# How a tilted line overcounts atomic hops

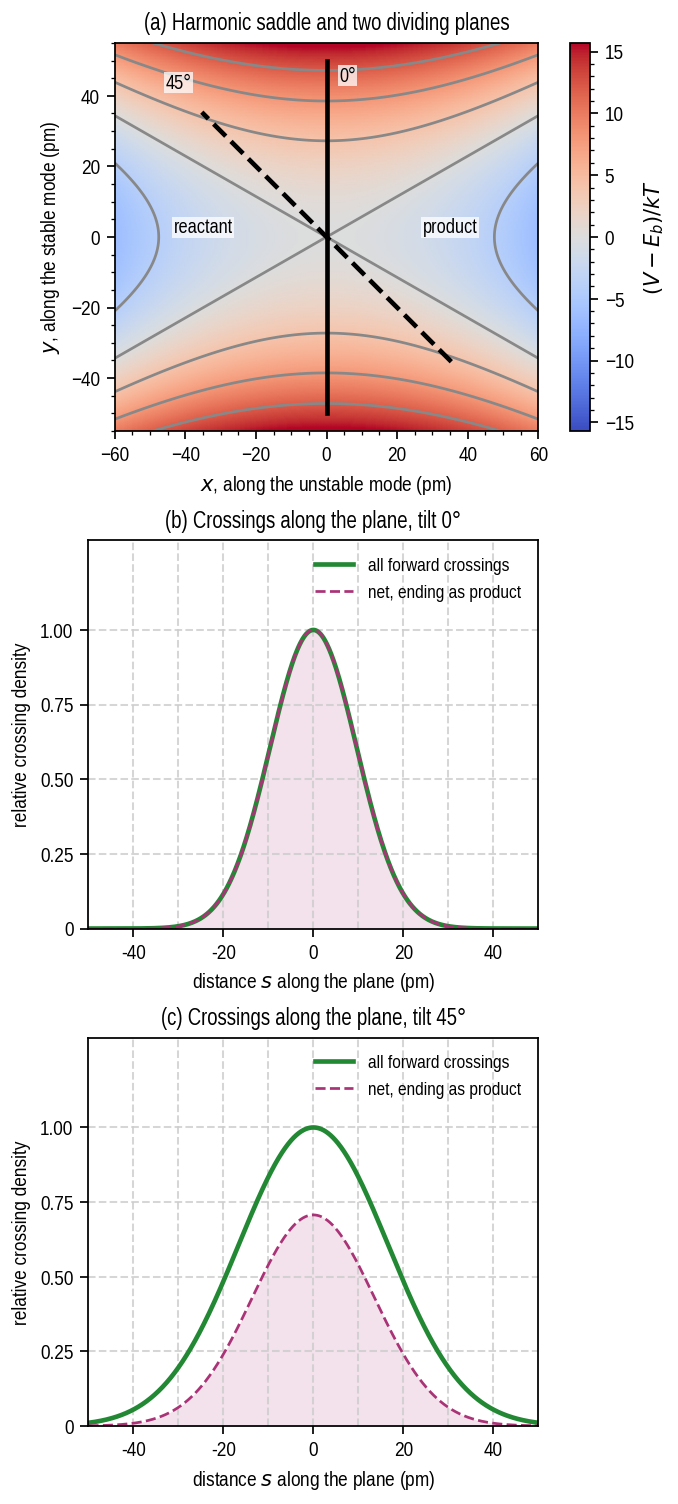

A copper atom hops over a saddle at 700 K. The illustrative model is classical and frictionless around the saddle; the well an atom then enters captures it. Transition-state theory estimates the rate by counting forward crossings of a dividing line.

## Two ways to count

**All forward crossings.** Thermal velocities have the same spread in every direction, so tilting the line leaves the mean forward speed unchanged. The green curves therefore follow the Boltzmann factor $e^{-(V-E_b)/kT}$ along each line, where $V$ is the potential energy and $E_b$ its value at the saddle. In panel (a), follow the solid line outwards from the centre, then the dashed one. The dashed line meets the first red-side contour much farther out. Its energy climbs more slowly, so its green curve is broader.

**Net crossings.** Now keep only atoms that end as product, and subtract their backward crossings from their forward ones. Along $x$, the force pushes an atom away from $x=0$. One that crosses the solid line forwards is captured as product, so the curves in (b) coincide.

Motion along $y$ has no say in the outcome, and velocities up and down are equally likely. The net flow therefore runs straight along $x$. With no sideways flow and no build-up of atoms, its strength depends only on $y$.

A line tilted by $45^\circ$ cuts this stream obliquely. The flow per unit length falls by $\cos45^\circ$, which you can check at the magenta peak in (c), while the profile stretches by $1/\cos45^\circ$. The two magenta areas are equal: tilting the line cannot change the true rate.

## Estimate the surviving fraction

What fraction of the tilted line's forward count is real? It is the magenta area in (c) divided by the green area there. That magenta area equals the green area in (b), and both green curves are Gaussians of height 1, so

$$\text{fraction}=\frac{\text{green width in (b)}}{\text{green width in (c)}}.$$

Read both widths at height 0.50. You should find a little under 0.6: more than two fifths of the count is cancelled by recrossing.